\section*{One-loop flow of the Cooper channel}

\subsection*{1. Premises and conventions}

Consider spin-$1/2$ fermions of mass $m$ in a three-dimensional volume $\Omega$. Energies are measured from the Fermi energy $E_F=\hbar^2k_F^2/2m$. The dispersion and the density of states \emph{per spin} and per unit volume are
\begin{equation}
\xi_{\mathbf k}=\frac{\hbar^2k^2}{2m}-E_F,\qquad
N(\xi)=N_0\sqrt{1+\xi/E_F},\qquad
N_0=\frac{mk_F}{2\pi^2\hbar^2}.
\label{eq:band}
\end{equation}
The theory starts with the states $|\xi|<\Lambda_0$. We lower this energy cutoff to $\Lambda$ and measure the progress by
\begin{equation}
t=\ln\frac{\Lambda_0}{\Lambda},
\label{eq:t}
\end{equation}
so that growing $t$ means lower energy. There are four premises.

\begin{enumerate}
\item \emph{Narrow band.} We take $\Lambda_0/E_F\to0$ at fixed $t$ and at a fixed product of $N_0$ and the interaction. Within the band, $N(\xi)$ then equals $N_0$.
\item \emph{Interaction.} The interaction conserves momentum and spin, is independent of frequency, and is bounded in magnitude by $V_{\max}$. The amplitude for scattering a pair $(\mathbf k'\uparrow,-\mathbf k'\downarrow)$ into $(\mathbf k\uparrow,-\mathbf k\downarrow)$ is a real function $V(\hat{\mathbf k}\cdot\hat{\mathbf k}')$ of the angle between the two directions. Positive $V$ is repulsive. This scattering at zero total momentum and frequency is the Cooper channel.
\item \emph{One loop.} The running interaction, multiplied by $N_0$, is small, and its change is kept to second order. The dispersion is understood to include the first-order self-energy and is held fixed.
\item \emph{Temperature.} The flow is evaluated at $T=0$, except where a temperature is introduced explicitly.
\end{enumerate}

Write $\beta=1/k_BT$, to be sent to infinity after the frequency sums. The fermionic Matsubara frequencies, in energy units, are $\omega_n=(2n+1)\pi/\beta$, and $K=(\omega_n,\mathbf k)$. The partition function is the Grassmann integral of $e^{-S_0-S_{\rm int}}$, with
\begin{equation}
S_0=\sum_{K,\sigma}(-i\omega_n+\xi_{\mathbf k})\,\bar\psi_{K\sigma}\psi_{K\sigma},\qquad
\langle\psi_{K\sigma}\bar\psi_{K\sigma}\rangle=\frac{1}{-i\omega_n+\xi_{\mathbf k}}.
\label{eq:free}
\end{equation}
In terms of the pair variables $b_K=\psi_{-K\downarrow}\psi_{K\uparrow}$ and $\bar b_K=\bar\psi_{K\uparrow}\bar\psi_{-K\downarrow}$, the Cooper part of $S_{\rm int}$ is
\begin{equation}
S_C=\frac{1}{\beta\Omega}\sum_{K,K'}V(\hat{\mathbf k}\cdot\hat{\mathbf k}')\,\bar b_K\,b_{K'}.
\label{eq:SC}
\end{equation}
Each pair variable contains two Grassmann factors, so pair variables commute with one another. We do not rescale fields or momenta: the running $V$ is the coefficient in (\ref{eq:SC}) when the cutoff is $\Lambda$.

\subsection*{2. Removing one shell}

Call the modes with $\Lambda e^{-dt}<|\xi|<\Lambda$ fast and those with smaller $|\xi|$ slow. The fast modes form two thin shells, one on each side of the Fermi surface. Integrating over them replaces $e^{-S_{\rm int}}$ by its Gaussian average over the fast fields. The cumulant expansion of that average gives
\begin{equation}
S_{\rm int}'=\langle S_{\rm int}\rangle-\frac12\left(\langle S_{\rm int}^2\rangle-\langle S_{\rm int}\rangle^2\right)+\dots
\label{eq:cumulant}
\end{equation}
The first term returns the interaction among slow fields, together with a constant and the self-energy already absorbed by premise 3. In the second term, a one-loop correction with four slow legs consists of two vertices joined by two fast lines. If both lines run in the same direction, they form a particle--particle loop. If they run in opposite directions, they form a particle--hole loop, which is treated in Section 5.

\begin{quote}
\textbf{Predict.} The incoming pair has zero total momentum and frequency. If one line of the particle--particle loop carries a fast momentum $\mathbf p$, where does the other line lie? What sign will the correction have for a constant $V$?
\end{quote}

The conservation laws force the other line to carry $-P$ when the first carries $P=(\omega_n,\mathbf p)$. Since $\xi_{-\mathbf p}=\xi_{\mathbf p}$, the second line is fast whenever the first is, for every direction of $\mathbf p$. Both vertices are therefore of the form (\ref{eq:SC}), each with one slow pair and one fast pair. The part of the action that supplies them is
\begin{equation}
S_1=\frac{1}{\beta\Omega}\sum_{K\ \rm slow}\ \sum_{P\ \rm fast}
V(\hat{\mathbf k}\cdot\hat{\mathbf p})\left(\bar b_K b_P+\bar b_P b_K\right).
\label{eq:S1}
\end{equation}
The free action conserves particle number, so $\langle b_Pb_{P'}\rangle=\langle\bar b_P\bar b_{P'}\rangle=0$ and $\langle S_1\rangle=0$. Wick's theorem gives the remaining average:
\begin{equation}
\langle b_P\bar b_{P'}\rangle
=\langle\psi_{-P\downarrow}\psi_{P\uparrow}\bar\psi_{P'\uparrow}\bar\psi_{-P'\downarrow}\rangle
=\frac{\delta_{PP'}}{(-i\omega_n+\xi_{\mathbf p})(i\omega_n+\xi_{\mathbf p})}
=\frac{\delta_{PP'}}{\omega_n^2+\xi_{\mathbf p}^2}.
\label{eq:wick}
\end{equation}
The two contractions are nested and do not cross, so no fermionic minus sign arises. The square of (\ref{eq:S1}) contains two equal cross terms, which cancel the factor $1/2$ in (\ref{eq:cumulant}):
\begin{equation}
-\frac12\langle S_1^2\rangle=-\frac{1}{(\beta\Omega)^2}\sum_{K,K'}\bar b_Kb_{K'}
\sum_{P\ \rm fast}\frac{V(\hat{\mathbf k}\cdot\hat{\mathbf p})\,V(\hat{\mathbf p}\cdot\hat{\mathbf k}')}{\omega_n^2+\xi_{\mathbf p}^2}.
\label{eq:second}
\end{equation}
This has the form of (\ref{eq:SC}). Comparing coefficients, we read off
\begin{equation}
dV(\hat{\mathbf k}\cdot\hat{\mathbf k}')=-\frac{1}{\Omega}\sum_{\mathbf p\ \rm fast}
V(\hat{\mathbf k}\cdot\hat{\mathbf p})\,V(\hat{\mathbf p}\cdot\hat{\mathbf k}')\,
\frac1\beta\sum_n\frac{1}{\omega_n^2+\xi_{\mathbf p}^2}.
\label{eq:dV}
\end{equation}
For a constant $V$ of either sign, the correction is negative. There is no sum over spin, because the spins of the two loop lines are fixed by those of the incoming pair. This is why the density of states per spin will appear.

\subsection*{3. The logarithm}

\begin{quote}
\textbf{Predict.} The number of fast states is proportional to $\Lambda\,dt$. Find the power of $\Lambda$ in the frequency sum by dimensional analysis. Does the correction shrink as the cutoff is lowered?
\end{quote}

The partial-fraction expansion of the hyperbolic tangent gives
\begin{equation}
\frac1\beta\sum_n\frac{1}{\omega_n^2+\xi^2}=\frac{\tanh(\beta\xi/2)}{2\xi}
\ \longrightarrow\
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{1}{\omega^2+\xi^2}=\frac{1}{2|\xi|}
\qquad(T\to0).
\label{eq:freq}
\end{equation}
The denominator $2|\xi|$ is the energy of the intermediate state in second-order perturbation theory. For $\xi>0$, the pair at $\mathbf k'$ on the Fermi surface moves into an empty fast level and from there to $\mathbf k$. For $\xi<0$, a pair first leaves a filled fast level for $\mathbf k$, and the pair at $\mathbf k'$ then fills the vacancy. Both processes cost $2|\xi|$ and enter with the same sign.

By premise 1, the momentum sum becomes
\begin{equation}
\frac1\Omega\sum_{\mathbf p}\ \longrightarrow\ N_0\int d\xi\int\frac{d^2\hat p}{4\pi},
\label{eq:measure}
\end{equation}
where $d^2\hat p$ is the element of solid angle. The vertices do not depend on $\xi$, so the energy integral can be done separately. The two shells contribute equally:
\begin{equation}
\int_{\rm fast}\frac{d\xi}{2|\xi|}=2\int_{\Lambda e^{-dt}}^{\Lambda}\frac{d\xi}{2\xi}=dt.
\label{eq:shell}
\end{equation}
The cutoff has dropped out: the factor $1/\Lambda$ from the denominator compensates the shrinking number of states. Equal intervals of $\ln\Lambda$ carry equal weight, and (\ref{eq:dV}) becomes
\begin{equation}
\frac{dV(\hat{\mathbf k}\cdot\hat{\mathbf k}')}{dt}=-N_0\int\frac{d^2\hat p}{4\pi}\,
V(\hat{\mathbf k}\cdot\hat{\mathbf p})\,V(\hat{\mathbf p}\cdot\hat{\mathbf k}').
\label{eq:functional}
\end{equation}
The right side is real, independent of frequency, and unchanged by a common rotation of $\hat{\mathbf k}$ and $\hat{\mathbf k}'$. The corrected amplitude thus has the form required by premise 2, and the step can be repeated with the running $V$ at both vertices.

\subsection*{4. Separating the angular harmonics}

\begin{quote}
\textbf{Predict.} The right side of (\ref{eq:functional}) is the square of a rotationally invariant kernel on the sphere. Which functions diagonalise it? How must the expansion be normalised for every harmonic to obey the same equation?
\end{quote}

Expand in Legendre polynomials with the convention
\begin{equation}
V(x)=\sum_{l=0}^{\infty}(2l+1)V_lP_l(x),\qquad
V_l=\frac12\int_{-1}^{1}dx\,V(x)P_l(x).
\label{eq:legendre}
\end{equation}
In particular, $V_0$ is the angular average of $V$. The addition theorem for spherical harmonics reads
\begin{equation}
P_l(\hat{\mathbf k}\cdot\hat{\mathbf p})=\frac{4\pi}{2l+1}\sum_{M=-l}^{l}Y_{lM}(\hat{\mathbf k})\,Y_{lM}^*(\hat{\mathbf p}).
\label{eq:addition}
\end{equation}
Apply it to two Legendre polynomials and integrate over $\hat{\mathbf p}$. Orthonormality of the $Y_{lM}$ sets the two values of $l$ equal, and likewise the two values of $M$. Using (\ref{eq:addition}) once more on the remaining sum gives
\begin{equation}
\int\frac{d^2\hat p}{4\pi}\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf p})\,P_{l'}(\hat{\mathbf p}\cdot\hat{\mathbf k}')
=\frac{\delta_{ll'}}{2l+1}\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf k}').
\label{eq:convolution}
\end{equation}
Now insert (\ref{eq:legendre}) into (\ref{eq:functional}). The two vertices bring $(2l+1)^2$ and the integral removes one power, so that
\begin{equation}
\sum_l(2l+1)\frac{dV_l}{dt}P_l(x)=-N_0\sum_l(2l+1)V_l^2P_l(x).
\label{eq:matched}
\end{equation}
The $P_l$ are orthogonal, so the coefficients agree term by term. The amplitude $V_l$ has the dimension of energy times volume, and $N_0$ has the inverse dimension. Their product is the dimensionless coupling, and its flow is
\begin{equation}
\lambda_l=N_0V_l,\qquad \frac{d\lambda_l}{dt}=-\lambda_l^2 .
\label{eq:flow}
\end{equation}
Each harmonic flows separately, and the coefficient is the same for every $l$.

\subsection*{5. The particle--hole loops}

Equation (\ref{eq:flow}) is the full one-loop flow if the particle--hole loops drop out. Put the external legs on the Fermi surface at zero frequency. The two lines of such a loop then carry $\mathbf p$ and $\mathbf p'=\mathbf p+\mathbf q$, where $\mathbf q=\mathbf k-\mathbf k'$ or $\mathbf q=\mathbf k+\mathbf k'$.

\begin{quote}
\textbf{Predict.} The two lines now have different energies $\xi$ and $\xi'$, and both must lie in the band. With two restricted energy integrals and one energy denominator, how does the loop scale with $\Lambda_0$?
\end{quote}

Closing the frequency contour gives zero when $\xi$ and $\xi'$ have the same sign, because both poles then lie in the same half-plane. For opposite signs,
\begin{equation}
-\int\frac{d\omega}{2\pi}\,\frac{1}{(-i\omega+\xi)(-i\omega+\xi')}=\frac{1}{|\xi|+|\xi'|}.
\label{eq:phfreq}
\end{equation}
This is positive. Its integral over the whole band therefore bounds the contribution of any set of shells. Define that integral as
\begin{equation}
\Pi(q)=\int\frac{d^3p}{(2\pi)^3}\,\frac{1}{|\xi|+|\xi'|},\qquad
\xi\xi'<0,\quad |\xi|,|\xi'|<\Lambda_0 .
\label{eq:Pi}
\end{equation}
With the polar axis along $\mathbf q$ we have $p'^2=p^2+q^2+2pq\cos\vartheta$. At fixed $p$ this gives $p'\,dp'=pq\,d\cos\vartheta$, and hence $d^3p=2\pi pp'\,dp\,dp'/q$. Using $p\,dp=m\,d\xi/\hbar^2$, and the same relation for $p'$,
\begin{equation}
\frac{d^3p}{(2\pi)^3}=\frac{m^2}{4\pi^2\hbar^4q}\,d\xi\,d\xi'=\frac{N_0k_F}{4E_Fq}\,d\xi\,d\xi'.
\label{eq:jacobian}
\end{equation}
The lengths $p$, $p'$ and $q$ must form a triangle. Dropping this restriction cannot decrease the integral of a positive function. The two sign arrangements contribute equally, so
\begin{equation}
\Pi(q)\le\frac{N_0k_F}{2E_Fq}\int_0^{\Lambda_0}\!dx\int_0^{\Lambda_0}\!\frac{dy}{x+y}
=N_0\,\frac{k_F}{q}\,\frac{\Lambda_0}{E_F}\,\ln2 .
\label{eq:bound}
\end{equation}
Here the inner integral is $\ln(1+\Lambda_0/x)$, and its integral over $x$ is $2\Lambda_0\ln2$.

It remains to project on a harmonic. If $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$, then $|\mathbf k-\mathbf k'|=2k_F\sin(\theta/2)$, and the angular average of $k_F/q$ is
\begin{equation}
\frac12\int_0^\pi\frac{\sin\theta\,d\theta}{2\sin(\theta/2)}=\frac12\int_0^\pi\cos(\theta/2)\,d\theta=1.
\label{eq:average}
\end{equation}
The substitution $\theta\to\pi-\theta$ gives the same average for $\mathbf k+\mathbf k'$. Since $|P_l|\le1$, each of the finitely many second-order particle--hole terms changes $\lambda_l$ by at most $(N_0V_{\max})^2(\Lambda_0/E_F)\ln2$, apart from a fixed spin and counting factor. This vanishes under premise 1, whereas the particle--particle term $-\lambda_l^2t$ stays finite. Equation (\ref{eq:flow}) is therefore the complete one-loop flow under premises 1 to 4.

\subsection*{6. Solving the flow}

\begin{quote}
\textbf{Predict.} The right side of (\ref{eq:flow}) is never positive. What does this imply for the magnitude of a repulsive coupling, and of an attractive one? Which function of $\lambda_l$ is linear in $t$?
\end{quote}

A coupling that starts at zero stays there. For any other, the chain rule gives
\begin{equation}
\frac{d}{dt}\frac{1}{\lambda_l}=-\frac{1}{\lambda_l^2}\frac{d\lambda_l}{dt}=1 .
\label{eq:inverse}
\end{equation}
Hence $1/\lambda_l(t)=1/\lambda_l(0)+t$, or
\begin{equation}
\lambda_l(t)=\frac{\lambda_l(0)}{1+\lambda_l(0)\,t}.
\label{eq:solution}
\end{equation}
For $|\lambda_l(0)|t<1$ this expands as $\lambda_l(0)-\lambda_l(0)^2t+\lambda_l(0)^3t^2-\dots$. The term with $t^n$ is a chain of $n+1$ vertices joined by $n$ particle--particle loops, each loop bringing a factor $-t$. The differential equation sums this ladder.

\paragraph{Repulsion.} For $\lambda_l(0)>0$ the denominator grows, and
\begin{equation}
0<\lambda_l(t)<\frac1t,\qquad \lim_{t\to\infty}t\,\lambda_l(t)=1 .
\label{eq:repulsive}
\end{equation}
A repulsion dies as $1/\ln(\Lambda_0/\Lambda)$, and the leading term at large $t$ is independent of its initial strength. A coupling that starts small and positive satisfies premise 3 along the whole flow.

\paragraph{Attraction.} For $\lambda_l(0)<0$ the denominator is $1-|\lambda_l(0)|t$. It vanishes at $t=1/|\lambda_l(0)|$, which by (\ref{eq:t}) is the cutoff
\begin{equation}
\Lambda_c=\Lambda_0\exp\left(-\frac{1}{|\lambda_l(0)|}\right).
\label{eq:pole}
\end{equation}
The one-loop solution has this pole for an attraction of any strength. Since the harmonics do not mix, one attractive harmonic suffices, even if all the others are repulsive. If several are attractive, the most negative one has the largest $\Lambda_c$ and diverges first.

\begin{quote}
\textbf{Predict.} Stop the flow at some $\Lambda>\Lambda_c$ and treat $\Lambda$ and $\lambda_l(t)$ as new starting values. Does (\ref{eq:pole}) give a different scale?
\end{quote}

It gives the same scale. From $1/|\lambda_l(t)|=1/|\lambda_l(0)|-t$ and $\Lambda=\Lambda_0e^{-t}$,
\begin{equation}
\Lambda\,e^{-1/|\lambda_l(t)|}=\Lambda_c,\qquad
\lambda_l(t)=-\frac{1}{\ln(\Lambda/\Lambda_c)}.
\label{eq:invariant}
\end{equation}
The starting cutoff and the starting coupling enter through the single combination $\Lambda_c$. Premise 3 holds while $\ln(\Lambda/\Lambda_c)\gg1$, and the magnitude of the one-loop coupling reaches one at $\Lambda=e\Lambda_c$. Thus $\Lambda_c$ is fixed by the weak-coupling part of the flow and marks the scale at which that part ends.

\subsection*{7. From the pole to a temperature}

\begin{quote}
\textbf{Predict.} Restore the hyperbolic tangent in (\ref{eq:freq}). What happens to the flow once $\Lambda$ falls below $k_BT$?
\end{quote}

We keep the particle--particle loop alone at $T>0$. Each shell then carries the extra factor $\tanh(\beta\Lambda/2)$, so that
\begin{equation}
\frac{d}{dt}\frac{1}{\lambda_l}=\tanh\frac{\Lambda}{2k_BT}.
\label{eq:thermalflow}
\end{equation}
For $\Lambda\ll k_BT$ the right side is proportional to $\Lambda=\Lambda_0e^{-t}$, and $1/\lambda_l$ tends to a finite limit. With $x=\Lambda/2k_BT$ and $X=\Lambda_0/2k_BT$, that limit is
\begin{equation}
\frac{1}{\lambda_l(\infty)}=\frac{1}{\lambda_l(0)}+\int_0^X\frac{\tanh x}{x}\,dx .
\label{eq:thermal}
\end{equation}
The integral grows monotonically from zero to infinity as $T$ is lowered. For an attractive harmonic there is consequently one temperature at which the right side vanishes and the pair amplitude diverges. We define the pairing temperature $T_c$ by this condition.

Integration by parts gives
\begin{equation}
\int_0^X\frac{\tanh x}{x}\,dx=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx .
\label{eq:parts}
\end{equation}
For $X\to\infty$ the last integral tends to the tabulated value $\ln(\pi/4)-\gamma$, where $\gamma$ is Euler's constant. For $k_BT\ll\Lambda_0$ the left side is therefore $\ln(4e^\gamma X/\pi)$. Setting this equal to $1/|\lambda_l(0)|$ and using (\ref{eq:pole}), we obtain
\begin{equation}
k_BT_c=\frac{2e^\gamma}{\pi}\,\Lambda_c ,
\label{eq:Tc}
\end{equation}
with $2e^\gamma/\pi=1.13$.

\subsection*{8. A repulsion and an attraction with different ranges}

Extend premise 2 to an isotropic amplitude ($l=0$) with one step in its energy dependence. A repulsion $u$ acts throughout the band. An attraction of strength $g>0$, which models phonon exchange, acts when both pairs lie within an energy $E_D<\Lambda_0$ of the Fermi surface:
\begin{equation}
\lambda(\xi,\xi')=u-g\,\Theta(E_D-|\xi|)\,\Theta(E_D-|\xi'|).
\label{eq:twostep}
\end{equation}
Here $\Theta$ is the unit step function, and $u=u_0>0$ at the cutoff $\Lambda_0$.

\begin{quote}
\textbf{Predict.} While $\Lambda>E_D$, which of $u$ and $g$ flows? If $u_0=g$, so that the initial amplitude at the Fermi surface is zero, can a pole still appear?
\end{quote}

In (\ref{eq:dV}) each vertex connects a slow pair to a fast pair with $|\xi|=\Lambda$. The same steps as in Section 3 therefore give
\begin{equation}
\frac{d\lambda(\xi,\xi')}{dt}=-\lambda(\xi,\Lambda)\,\lambda(\Lambda,\xi').
\label{eq:energyflow}
\end{equation}
For $\Lambda>E_D$ the step functions vanish in both factors, and the right side is $-u^2$ for all slow $\xi$ and $\xi'$. The correction is independent of energy, so it changes $u$ and leaves $g$ fixed. By (\ref{eq:solution}), the repulsion arrives at $\Lambda=E_D$ with the value
\begin{equation}
u_D=\frac{u_0}{1+u_0t_D},\qquad t_D=\ln\frac{\Lambda_0}{E_D}.
\label{eq:uD}
\end{equation}
Below $E_D$ both step functions equal one for all remaining states. The amplitude is then the constant $u_D-g$, and it flows according to (\ref{eq:flow}) from the starting cutoff $E_D$. A pole appears if $g>u_D$, at
\begin{equation}
\Lambda_c=E_D\exp\left(-\frac{1}{g-u_D}\right).
\label{eq:twopole}
\end{equation}
Because $u_D<u_0$, the condition is met when $u_0=g$. For $k_BT_c\ll E_D$ the hyperbolic tangent in (\ref{eq:thermalflow}) tends to one throughout the upper stage, and (\ref{eq:Tc}) applies with this $\Lambda_c$.

\subsection*{9. Numerical illustration: a model metal with the Debye energy of zinc}

Take $E_D=k_B\theta_D$ with the Debye temperature of zinc, $\theta_D=327$ K (compiled value, listed by Wikipedia). This gives $E_D=28.2$ meV. The other inputs are assumed parameters of an isotropic model: a Fermi energy $E_F=10$ eV, a starting cutoff $\Lambda_0=1$ eV, a repulsion $u_0=0.3$ and an attraction $g=0.3$. We evaluate the narrow-band formulas for this model, in which $\Lambda_0/E_F=0.10$. The results rest on the assumed parameters and are the model's, not those of zinc.

The upper stage has length $t_D=3.57$. By (\ref{eq:uD}) it reduces the repulsion to $u_D=0.145$, so the lower stage starts from the attractive coupling $u_D-g=-0.155$.

\begin{quote}
\textbf{Predict.} Use (\ref{eq:solution}) to find the coupling at the Fermi surface when $\Lambda=1$ meV, first with the attraction switched off and then with it present.
\end{quote}

With $g=0$ a single application of (\ref{eq:solution}) covers the whole range. With the attraction present, the coupling at the Fermi surface is $u(t)-g$ above $E_D$, and below $E_D$ it follows from (\ref{eq:solution}) restarted at $u_D-g$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\Lambda$ (meV) & coupling for $g=0$ & coupling for $g=0.3$ \\
\hline
$100$ & $0.177$ & $-0.123$ \\
$28.2$ & $0.145$ & $-0.155$ \\
$10$ & $0.126$ & $-0.185$ \\
$1$ & $0.098$ & $-0.322$ \\
\hline
\end{tabular}
\end{center}

The repulsion alone decreases from row to row, while the net attraction grows in magnitude. The latter reaches its pole after a further interval $1/(g-u_D)=6.45$ in $t$ below $E_D$. Equation (\ref{eq:twopole}) places the pole at $\Lambda_c$ = 0.0447 meV, that is, $\Lambda_c/k_B=0.519$ K. Equation (\ref{eq:Tc}) then gives the pairing temperature of the model,
\begin{equation}
T_c=\frac{2e^\gamma}{\pi}\,\theta_D\exp\left(-\frac{1}{g-u_D}\right)=0.588\ \mathrm{K},
\label{eq:number}
\end{equation}
for which $E_D/k_BT_c=556$, in agreement with the condition $k_BT_c\ll E_D$ under which it was derived.

The couplings at the Fermi surface without the attraction and with $g=0.3$ are compared in the figure as functions of the cutoff, for $u_0=0.3$, $\Lambda_0=1$ eV and $E_D=28.2$ meV; the flow runs from right to left. Above $E_D$ the two curves differ by the constant $g$, so the weakening of the repulsion drives the net coupling from zero to $-0.155$. Below $E_D$ the repulsion alone continues its slow decay, while the net attraction grows ever faster and leaves the range of premise 3 on its way to the pole at $\Lambda_c/\Lambda_0=4.47 \times 10^{-5}$, beyond the left edge of the plot.

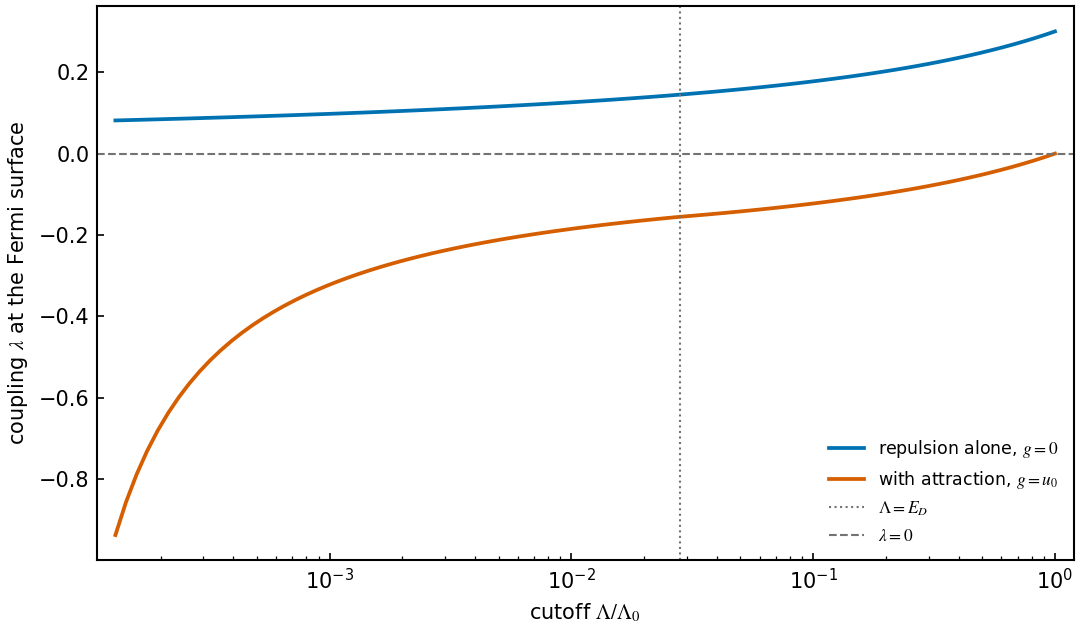

